Stark effect of a symmetric top: how the shift responds when one condition changes

1. The question

A polar molecule of a process gas sits in the uniform, static electric field between two electrodes. The field shifts its rotational levels; this is the Stark effect. We work out the shift once, for the state J = K = M = 1, and then change one thing at a time: the strength of the field, its direction, the moment of inertia, the rotation about the molecular axis, the total angular momentum, and the symmetry of the molecule. In which direction does the level move, and by how much?

The molecule is a model. It is a rigid symmetric top, which means that two of its three principal moments of inertia are equal. It rotates freely, has no spin couplings, and carries a dipole moment μ that lies along its symmetry axis and does not depend on the field. We assume μ = 2 debye and a rotational constant B with B/h = 10 GHz, where h is Planck's constant. The reference field is 1000 V/cm. All numerical results belong to this model. Energies are quoted as frequencies, E/h.

2. Conventions and field-free levels

Let L be the angular momentum in units of ħ. The axes x, y, z are fixed in the molecule, with z pointing along the dipole, so that μ > 0. The axis Z is fixed in the laboratory. The field lies along Z with signed component F, and θ is the angle between z and Z. The Hamiltonian is

H = B(Lx² + Ly²) + A Lz² − μF cos θ.   (1)

The constants B = ħ²/(2I⊥) and A = ħ²/(2I∥) are energies; I⊥ and I∥ are the moments of inertia across and along the symmetry axis. We assume A > B. No value of A will be needed.

Without a field, the eigenstates |J,K,M⟩ have L² = J(J+1), projection K on the molecular axis z, and projection M on the laboratory axis Z. Both K and M run in integer steps from −J to J. Since Lx² + Ly² = L² − Lz², the energies are

E₀ = BJ(J+1) + (A − B)K².   (2)

The Stark shift S is the energy in the field minus the energy at zero field.

The levels (2) are degenerate in M and in the sign of K. However, θ is unchanged by a rotation about z or about Z, so the field conserves both K and M. The problem therefore separates into independent ladders of states, one for each pair (K, M). The rungs of a ladder are J = J₀, J₀ + 1, and so on, where J₀ is the larger of |K| and |M|. The gap between rungs J − 1 and J is 2BJ. No two rungs of a ladder share an energy, so nondegenerate perturbation theory applies within each ladder.

3. What the field couples

The states |J,K,M⟩ are normalised Wigner rotation functions, and cos θ is the rotation function with J = 1 and K = M = 0. The standard integral over three rotation functions gives

⟨J′,K,M|cos θ|J,K,M⟩ = √[(2J+1)/(2J′+1)] C(J′,K) C(J′,M).   (3)

Here C(J′,m) stands for the Clebsch–Gordan coefficient ⟨J,m;1,0|J′,m⟩ in the Condon–Shortley convention. It vanishes when J′ and J differ by more than 1. The two values we need are

C(J,m) = m/√[J(J+1)],
C(J+1,m) = √[((J+1)² − m²)/((2J+1)(J+1))].

With J′ = J, equation (3) gives the mean orientation of the dipole in a field-free state:

a(J) = ⟨cos θ⟩ = KM/(J(J+1)).   (4)

For J = 0 the mean orientation is zero. With J′ = J + 1, and the upper rung then relabelled J, equation (3) gives the coupling b(J) between rungs J − 1 and J:

b(J)² = (J² − K²)(J² − M²)/(J²(2J−1)(2J+1)).   (5)

We can check both for K = M = 1 by integration. With u = cos θ, the angular factors of the two lowest rungs, normalised on −1 ≤ u ≤ 1, are

ψ₁ = √(3/8) (1 + u),
ψ₂ = √(5/8) (1 + u)(2u − 1).

The integral of uψ₁² is 1/2, which is a(1). The integral of uψ₁ψ₂ is √(3/20), which is b(2). The density ψ₁² is largest at u = 1, so this state has its dipole biased toward +Z before any field is applied.

4. The shift to second order

The expansion parameter is λ = μF/B, and the premise of the expansion is |λ| ≪ 1. The first-order shift is the mean value of the perturbation −μF cos θ:

E₁ = −μF KM/(J(J+1)).   (6)

The second-order shift is a sum over the other rungs. Each contributes its squared matrix element divided by the energy of our state minus its own. The rung below lies 2BJ lower and the rung above lies 2B(J+1) higher, so

E₂ = (μF)² [b(J)²/(2BJ) − b(J+1)²/(2B(J+1))].   (7)

Inserting (5) gives

E₂ = ((μF)²/(2B)) × [(J² − K²)(J² − M²)/(J³(2J−1)(2J+1)) − ((J+1)² − K²)((J+1)² − M²)/((J+1)³(2J+1)(2J+3))].   (8)

For J = 0, E₁ is zero and the first term of (7) and (8) is absent. Through second order, S = E₁ + E₂. Three rules for reasoning follow.

Rule 1, orientation. The first-order shift is the energy of a dipole that is already oriented. It is proportional to μF, its sign is opposite to that of KMF, and it contains neither A nor B.

Rule 2, repulsion. In second order the rung above pushes a level down and the rung below pushes it up. Each push is a squared coupling divided by a gap. The lowest rung of a ladder has nothing below it, so its E₂ is negative.

Rule 3, scaling. Within a ladder, (A − B)K² is a constant. Removing it and dividing by B leaves the operator J(J+1) − λ cos θ. At any field strength, therefore, S = B f(λ), with a function f that depends on J, K and M. The constant A drops out.

Rule 3 also gives a check that does not use the expansion. We form the matrix with diagonal entries J(J+1) − λa(J) and entries −λb(J) between neighbouring rungs, keep the lowest 12 rungs, and find its eigenvalues. Subtracting the field-free value J(J+1) and multiplying by B gives what we call the matrix value of the shift.

5. The reference case

For the model, the two energy scales in (6) and (8) are

μF/h = 1006.8 MHz,
(μF)²/(Bh) = 101.37 MHz,

and their ratio is λ = 0.101.

For J = 1 and K = 1, each of the three M states is the lowest rung of its ladder, and the next rung lies 4B higher. Equation (5) gives b(2)² = 3/20 for M = ±1 and 1/5 for M = 0. The shifts are

M = +1: S = −μF/2 − (3/80)(μF)²/B, or -507.21 MHz,
M = 0: S = −(1/20)(μF)²/B, or -5.07 MHz,
M = −1: S = +μF/2 − (3/80)(μF)²/B, or 499.61 MHz.

The states with K = −1 have the same shifts with M reversed.

Our reference state is M = +1. It has E₁/h = -503.41 MHz and E₂/h = -3.80 MHz. Their ratio,

r = E₂/E₁ = 3λ/40 = 0.00755,   (9)

sets the size of several of the responses below. In what follows, r keeps this reference value, and each change starts afresh from the reference case.

6. Change 1: double the field

Reasoning. The first-order term doubles and the second-order term quadruples. Both are negative, so the level moves further down, and the shift grows by slightly more than a factor of 2. The factor is (2 + 4r)/(1 + r), which is 2 + 2r to first order in r. The M = 0 state has no first-order term, so its shift quadruples. The M = +1 and M = −1 states have equal second-order terms, so their separation is μF through second order and doubles.

Calculation. At 2000 V/cm, E₁/h = -1006.82 MHz and E₂/h = -15.21 MHz. The shift is -1022.03 MHz, which is 2.015 times the reference shift. The M = 0 state moves to -20.27 MHz. The separation of the M = ±1 states grows to 2013.6 MHz, at a rate of 1.007 MHz per V/cm.

Since μ and F enter (1) as a product, doubling the dipole moment at fixed field has the same effect. 

7. Change 2: reverse the field

Reasoning. We keep the axis Z and the state M = +1, and replace F by −F. The dipole is now biased against the field, so by Rule 1 the level moves up. The second-order term is even in F and still pushes down. The two terms, which added before, now oppose each other. The new shift is positive and slightly smaller in magnitude than the old one, by the factor (1 − r)/(1 + r).

Calculation. Now E₁/h = 503.41 MHz, while E₂/h stays at -3.80 MHz. The shift is 499.61 MHz, and its magnitude is 0.9850 times that of the reference shift.

This is the shift that M = −1 had in the original field. Reversal exchanges the M = +1 and M = −1 levels and leaves the set of energies unchanged. For a state of fixed M it also separates the two orders: half the difference of the shifts at F and −F is E₁, and half their sum is E₂.

8. Change 3: double the moment of inertia

Reasoning. We double I⊥ and hold μ and I∥ fixed, so B is halved. The mean orientation (4) is set by the quantum numbers, so E₁ does not respond. Every gap in the ladder is halved, so by Rule 2 the downward push doubles. Measured from the new field-free level, the shift becomes more negative by the fraction r/(1 + r). Rule 3 gives a second prediction. The new shift is (B/2) f(2λ), and the shift in Change 1 was B f(2λ), so the new shift must be half of that one.

Calculation. With B/h = 5.0 GHz, E₁/h remains -503.41 MHz and E₂/h becomes -7.60 MHz. The shift is -511.01 MHz, half of the -1022.03 MHz of Change 1. Doubling the moment of inertia has increased the magnitude of the shift by 0.75 percent. The same change doubles the shift of the M = 0 state, whose leading term is proportional to 1/B.

Changing I∥ instead alters A. This moves the field-free level (2), but by Rule 3 it leaves the Stark shift unchanged.

9. Change 4: stop the rotation about the molecular axis

Reasoning. We go from K = 1 to K = 0 and keep J = M = 1. By (4) the mean orientation vanishes, and the first-order shift vanishes with it. Because M = 1, the state is still the lowest rung of its ladder, so the remaining shift is negative. The factor 4 − K² in b(2)² rises from 3 to 4, so the second-order term grows by 4/3. The total shift falls from order μF to order (μF)²/B, that is, by a factor of order λ.

Calculation. With b(2)² = 1/5 and a gap of 4B,

S = −(1/20)(μF)²/B, or -5.07 MHz.

This is 0.00999 times the reference shift, close to λ/10. Doubling the field would now quadruple the shift.

For the M = 0 state, the same change of K reverses the sign of the shift. With K = 1 this state was a lowest rung. With K = 0 its ladder starts at J = 0, so a rung appears at a distance 2B below it. That rung has b(1)² = 1/3 and pushes up by (1/6)(μF)²/B. The rung above has b(2)² = 4/15 and pushes down by (1/15)(μF)²/B. The net shift is +(1/10)(μF)²/B, so the value changes from -5.07 MHz to +10.14 MHz.

10. Change 5: go up one rung

Reasoning. We go from J = 1 to J = 2 and keep K = M = 1. The same projections now belong to a larger angular momentum, and the mean orientation drops from 1/2 to 1/6. The first-order shift stays negative and falls to one third.

The second-order term is now a contest between two neighbours. The rung above has the stronger coupling, b(3)² = 64/315 against b(2)² = 3/20, a ratio of 256/189. It is also further away, 6B against 4B, a ratio of 3/2. The ratio of the gaps is the larger, so the rung below wins and E₂ turns positive. The total shift should be negative and a little less than one third of the reference shift in magnitude.

Calculation. Equations (6) and (7) give

E₁ = −μF/6,
E₂ = (3/80 − 32/945)(μF)²/B.

In frequency units these are -167.80 MHz and +0.37 MHz. The shift is -167.44 MHz, or 0.330 times the reference shift.

Since b(2) is not zero, radiation polarised along Z drives the transition from J = 1 to J = 2 within this ladder. The lower level drops further than the upper one, so the line moves to higher frequency. Subtracting the two level energies gives its frequency ν:

hν = 4B + μF/3 + (3/40 − 32/945)(μF)²/B.   (10)

The field-free line at 40.0 GHz moves up by 339.78 MHz.

11. Change 6: spoil the symmetry

Reasoning. We make the two transverse moments of inertia unequal, replacing B(Lx² + Ly²) in (1) by (B + δ/2)Lx² + (B − δ/2)Ly². The added term is (δ/2)(Lx² − Ly²), with δ > 0. It changes K by 2, so it mixes the degenerate states K = +1 and K = −1. At zero field the eigenstates become equal mixtures of the two. Their mean orientations, +1/2 and −1/2 for M = 1, cancel in such a mixture. The field has to undo the mixing before it can act on an oriented dipole. We expect the lower level still to move down, but by less than μF/2.

Calculation. We take both δ and |μF| small compared with B. The perturbations conserve M and connect odd K with odd K, and for A > B every other state with M = 1 and odd K lies at least 4B higher. First-order degenerate perturbation theory then applies to the pair K = ±1 with J = M = 1.

In terms of raising and lowering operators, Lx² − Ly² = (L₊² + L₋²)/2. Each step in K within J = 1 carries a factor of magnitude √2, so this operator connects K = +1 and K = −1 with an element of magnitude 1. The 2 × 2 matrix of the perturbation has diagonal entries −μF/2 and +μF/2, from (6), and off-diagonal entries of magnitude δ/2. Its eigenvalues are ±(1/2)√(δ² + (μF)²). At zero field the pair is split by δ, and the lower level shifts from there by

S = −(1/2)[√(δ² + (μF)²) − δ].   (11)

As δ goes to zero, this returns to the first-order shift −|μF|/2. For |μF| ≪ δ it becomes −(μF)²/(4δ), which is quadratic in the field. The linear effect thus rests on the degeneracy of K and −K.

With an assumed splitting δ/h = 1000 MHz, equation (11) gives -209.5 MHz. This is 0.416 times the first-order shift of the symmetric top in the same field.

12. Change 7: raise the field twentyfold

Reasoning. Now λ = 2.01, so the premise |λ| ≪ 1 no longer holds. We can predict the sign of the error in E₁ + E₂. Equation (7) uses the field-free gap 4B. In the field, the rung J = 1 has dropped by μF/2 and the rung J = 2 by μF/6, so the gap has widened to 4B + μF/3. A wider gap means a weaker push, so E₁ + E₂ should overstate the downward shift.

Calculation. For a state coupled to a single neighbour, the third-order term of perturbation theory is the squared matrix element, times the first-order shift of the neighbour minus that of the state, divided by the squared gap:

E₃ = (3/20)(μF)² (μF/3)/(4B)² = (μF)³/(320B²).   (12)

The same term appears when the push across the widened gap, −(3/20)(μF)²/(4B + μF/3), is expanded in F. It is positive, as predicted, and its size relative to E₂ is λ/12.

At 20.0 kV/cm, E₁ + E₂ gives -11.589 GHz and the matrix value is -11.356 GHz. The second-order result overstates the magnitude by 2.1 percent. Adding E₃/h = 0.255 GHz gives -11.334 GHz, which is closer to the matrix value. At the reference field, E₃/h is 0.032 MHz, and the matrix value lies above E₁ + E₂ by 0.032 MHz.

The first three orders of the expansion are compared with the matrix value in the figure, which shows the shift of the state J = K = M = 1 against the field for μ = 2 debye and B/h = 10 GHz. Up to λ = 1, reached at 9.9 kV/cm, E₁ + E₂ can hardly be told from the matrix value. At higher fields the curves fan out and the errors alternate in sign: E₁ alone understates the downward shift, E₁ + E₂ overstates it, and adding E₃ overcorrects.

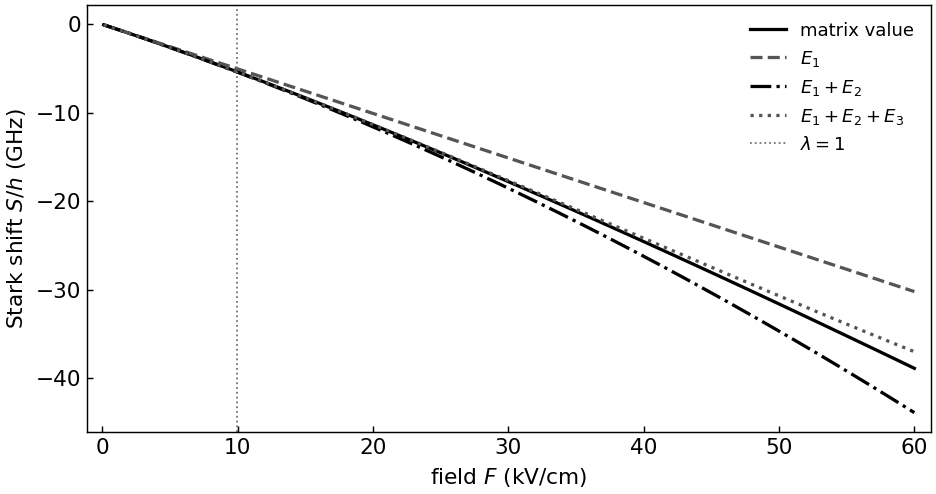

13. The responses side by side

The list gives, in MHz, the second-order result (E₁ + E₂)/h and then the matrix value. All entries have M = 1.

Reference, J = K = 1: -507.21 and -507.18
Field doubled: -1022.03 and -1021.78
Field reversed: 499.61 and 499.58
B halved: -511.01 and -510.89
K changed to 0: -5.07 and -5.07
J changed to 2: -167.44 and -167.46

In each of these six cases the two values agree to better than one part in a thousand. The changes that act on μF or on the orientation KM/(J(J+1)) alter the shift by an amount of the order of the shift itself. Halving B acts through the gaps of the ladder, and alters it by the fraction r/(1 + r), which here is less than one percent.